\section{Separating two leaky layers from one current transient}

A SrTiO$_3$ film (layer 1) lies on a thin SiO$_2$ interlayer (layer 2) between two metal electrodes. Each layer $i$ is uniform, with thickness $d_i$, absolute permittivity $\varepsilon_i=\kappa_i\varepsilon_0$ and ohmic conductivity $\sigma_i$. These parameters are positive and do not depend on field or time. Fields and current densities are positive from layer 1 towards layer 2, and the whole applied voltage drops across the two layers.

\subsection*{Problem}

At room temperature the stack rests with zero field in both layers. At $t=0$ the voltage steps to $V=100$ mV, taken as free of error. The following readings are made for this exercise and rounded as data are; the uncertainties are independent relative standard uncertainties.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Uncertainty \\ \hline
Charge per area delivered by the step, divided by $V$: $C_\infty$ & 2.30 $\mu$F\,cm$^{-2}$ & 0.5\,\% \\
Decay time of the current: $\tau$ & 0.716 s & 1\,\% \\
Current density just after the step: $j_0$ & 184 nA\,cm$^{-2}$ & 1\,\% \\
Steady current density: $j_\infty$ & 65.8 nA\,cm$^{-2}$ & 1\,\% \\
Film thickness: $d_1$ & 40 nm & 1\,\% \\
Interlayer thickness: $d_2$ & 1.0 nm & 5\,\%
\end{tabular}
\end{center}

The current density $j_0$ excludes the charge pulse of the step itself. Find $\kappa_1,\kappa_2,\sigma_1,\sigma_2$ and their uncertainties.

\subsection*{From the layers to the transient}

Let $C_i=\varepsilon_i/d_i$ and $G_i=\sigma_i/d_i$ be capacitance and conductance per area, and let $v_i$ be the voltage across layer $i$. The sum of conduction and displacement current is the same in both layers:
\begin{equation}
j=C_1\dot v_1+G_1v_1=C_2\dot v_2+G_2v_2,\qquad v_1+v_2=V .
\end{equation}
For $t>0$ the voltage is constant, so $\dot v_2=-\dot v_1$ and
\begin{equation}
(C_1+C_2)\dot v_1+(G_1+G_2)v_1=G_2V .
\end{equation}
The voltages, and with them the current, relax exponentially with the Maxwell--Wagner time
\begin{equation}
\tau=\frac{C_1+C_2}{G_1+G_2}
=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}.
\end{equation}

Define the rates $k=1/\tau$ and $a_i=\sigma_i/\varepsilon_i=G_i/C_i$, and the fractions $p=C_1/(C_1+C_2)$ and $q=1-p$. Then
\begin{equation}
k=pa_1+qa_2 .
\end{equation}
Finite conduction moves no charge during an instantaneous step. Hence $C_1v_1=C_2v_2$ at $t=0^+$, which gives $v_1=qV$, $v_2=pV$ and
\begin{equation}
C_\infty=\frac{C_1C_2}{C_1+C_2}=qC_1=pC_2 .
\end{equation}
Multiply the first expression for $j$ by $q$, the second by $p$, and add. The derivatives cancel:
\begin{equation}
j=C_\infty(a_1v_1+a_2v_2),\qquad t>0 .
\end{equation}
The initial voltages give $j_0$. The steady current is $j_\infty=VG_1G_2/(G_1+G_2)$. With $u_0=j_0/(C_\infty V)$ and $u_\infty=j_\infty/(C_\infty V)$,
\begin{equation}
u_0=qa_1+pa_2,\qquad u_\infty=\frac{a_1a_2}{k}.
\end{equation}

\subsection*{Inversion}

Adding $k$ and $u_0$ removes the fractions, so the data fix the sum and the product of the two layer rates:
\begin{equation}
a_1+a_2=k+u_0\equiv S,\qquad a_1a_2=ku_\infty\equiv P .
\end{equation}
The rates are therefore the roots of $f(x)=x^2-Sx+P$. Since $f(k)=-k(u_0-u_\infty)$, data with $j_0>j_\infty>0$ give two real positive roots, one on each side of $k$. With $\Delta=a_1-a_2$,
\begin{equation}
p=\frac{k-a_2}{\Delta},\qquad q=\frac{a_1-k}{\Delta},\qquad
C_1=\frac{C_\infty}{q},\qquad C_2=\frac{C_\infty}{p}.
\end{equation}
The layer parameters follow from
\begin{equation}
\kappa_i=\frac{C_id_i}{\varepsilon_0},\qquad \sigma_i=a_iC_id_i .
\end{equation}

The roots are 2.00 s$^{-1}$ and 0.200 s$^{-1}$. The electrical data do not say which root belongs to which layer, because exchanging the pairs $(C_1,G_1)$ and $(C_2,G_2)$ leaves all four readings unchanged. If the larger root belongs to the film, $\kappa_1=311.2$ and $\kappa_2=3.90$. The opposite assignment gives $\kappa_1=156.0$ and $\kappa_2=7.78$.

The compiled static dielectric constant of bulk SrTiO$_3$ at room temperature is 310 (Hong 2013). Take as a premise that the film has this value. The first assignment agrees with it within one standard uncertainty, as calculated below, and the second misses it by more than ten of its own. The first is therefore kept: $a_1$ is the larger root.

\subsection*{How the errors carry through}

Let $\delta_C,\delta_\tau,\delta_0,\delta_\infty$ be small relative errors of $C_\infty,\tau,j_0,j_\infty$. To first order,
\begin{equation}
dS=u_0(\delta_0-\delta_C)-k\delta_\tau,\qquad
dP=P(\delta_\infty-\delta_C-\delta_\tau).
\end{equation}
Differentiating $f(a_i)=0$ gives $da_1=(a_1dS-dP)/\Delta$ and $da_2=(dP-a_2dS)/\Delta$. Inserting $dS$ and $dP$, with $u_0=S-k$ and $P=a_1a_2$, yields
\begin{align}
\frac{da_1}{a_1}&=-q\,\delta_C-p\,\delta_\tau+\frac{u_0}{\Delta}\delta_0-\frac{a_2}{\Delta}\delta_\infty,\\
\frac{da_2}{a_2}&=-p\,\delta_C-q\,\delta_\tau-\frac{u_0}{\Delta}\delta_0+\frac{a_1}{\Delta}\delta_\infty .
\end{align}
The fraction $q$ changes by $dq=(p\,da_1+q\,da_2-dk)/\Delta$, where $dk=-k\delta_\tau$. Thus
\begin{equation}
dq=pq\frac{a_1+a_2}{\Delta}(\delta_\tau-\delta_C)
+\frac{u_0(pa_1-qa_2)}{\Delta^2}\delta_0
-\frac{a_1a_2(p-q)}{\Delta^2}\delta_\infty .
\end{equation}
Because $dp=-dq$, the layer parameters obey
\begin{align}
\frac{d\kappa_1}{\kappa_1}&=\delta_C-\frac{dq}{q}+\delta_{d_1},&
\frac{d\kappa_2}{\kappa_2}&=\delta_C+\frac{dq}{p}+\delta_{d_2},\\
\frac{d\sigma_i}{\sigma_i}&=\frac{d\kappa_i}{\kappa_i}+\frac{da_i}{a_i}, & i&=1,2 .
\end{align}
Here $\delta_{d_i}$ is the relative error of $d_i$. The coefficients at the measured point are as follows.

\begin{center}
\begin{tabular}{lrrrr}
Relative error of & $\delta_C$ & $\delta_\tau$ & $\delta_0$ & $\delta_\infty$ \\ \hline
$\kappa_1$ & $1.81$ & $-0.81$ & $-0.94$ & $0.12$ \\
$\kappa_2$ & $0.59$ & $0.41$ & $0.47$ & $-0.06$ \\
$\sigma_1$ & $1.48$ & $-1.48$ & $-0.49$ & $0.01$ \\
$\sigma_2$ & $-0.07$ & $0.07$ & $0.02$ & $1.05$
\end{tabular}
\end{center}

For independent errors, each coefficient is multiplied by the corresponding standard uncertainty and the squares are added, together with the square of the thickness uncertainty. The results are
\begin{align}
\kappa_1&=311.2\pm5.7,&
\sigma_1&=(5.50\pm0.11)\ \mathrm{nS\,m^{-1}},\\
\kappa_2&=3.90\pm0.20,&
\sigma_2&=(6.91\pm0.35)\ \mathrm{pS\,m^{-1}}.
\end{align}
The interlayer thickness supplies more than half of the variance of $\kappa_2$. Repeating the electrical readings therefore cannot halve that variance.

\subsection*{Interfacial charge and loss of information}

Gauss's law gives the free charge per area at the interface as $\rho=\varepsilon_2E_2-\varepsilon_1E_1$. In the steady state $E_i=j_\infty/\sigma_i$, so
\begin{equation}
\rho_\infty=j_\infty\left(\frac{\varepsilon_2}{\sigma_2}-\frac{\varepsilon_1}{\sigma_1}\right)
=j_\infty\left(\frac1{a_2}-\frac1{a_1}\right).
\end{equation}
The data give $\rho_\infty=0.296$ $\mu$C\,cm$^{-2}$. For nonzero $V$ this charge vanishes if and only if $\varepsilon_1/\sigma_1=\varepsilon_2/\sigma_2$.

The same condition removes the information used in the inversion. From $(a_1-k)(k-a_2)=k(u_0-u_\infty)$,
\begin{equation}
j_0-j_\infty=C_\infty V\,\frac{pq\,\Delta^2}{k}.
\end{equation}
At $\Delta=0$ the transient has zero amplitude, and the current after the step is $C_\infty Va_1$ at all later times. The charge pulse and this current then determine $C_\infty$ and the common rate, but not how $C_\infty$ divides into $C_1$ and $C_2$.

The film's $\kappa_1$ is known more precisely than the interlayer's $\kappa_2$ at the measured stack, but less precisely once the two layer rates are close enough. The figure shows both first-order relative uncertainties against $a_2/a_1$, with $p=0.666$ and the relative uncertainties of the readings held fixed. Both curves climb steeply towards equal rates, where the transient no longer tells the layers apart.

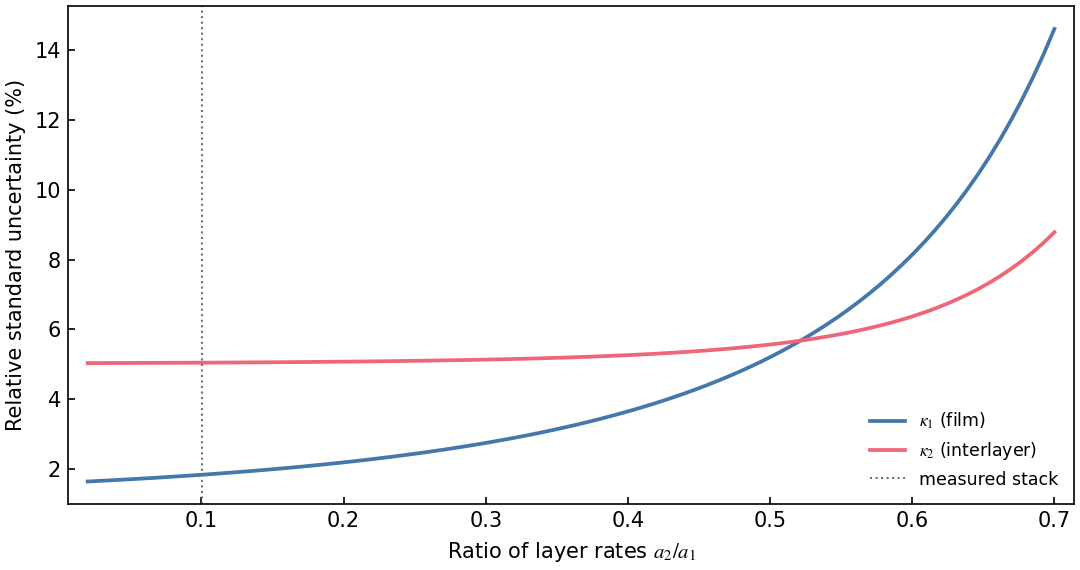

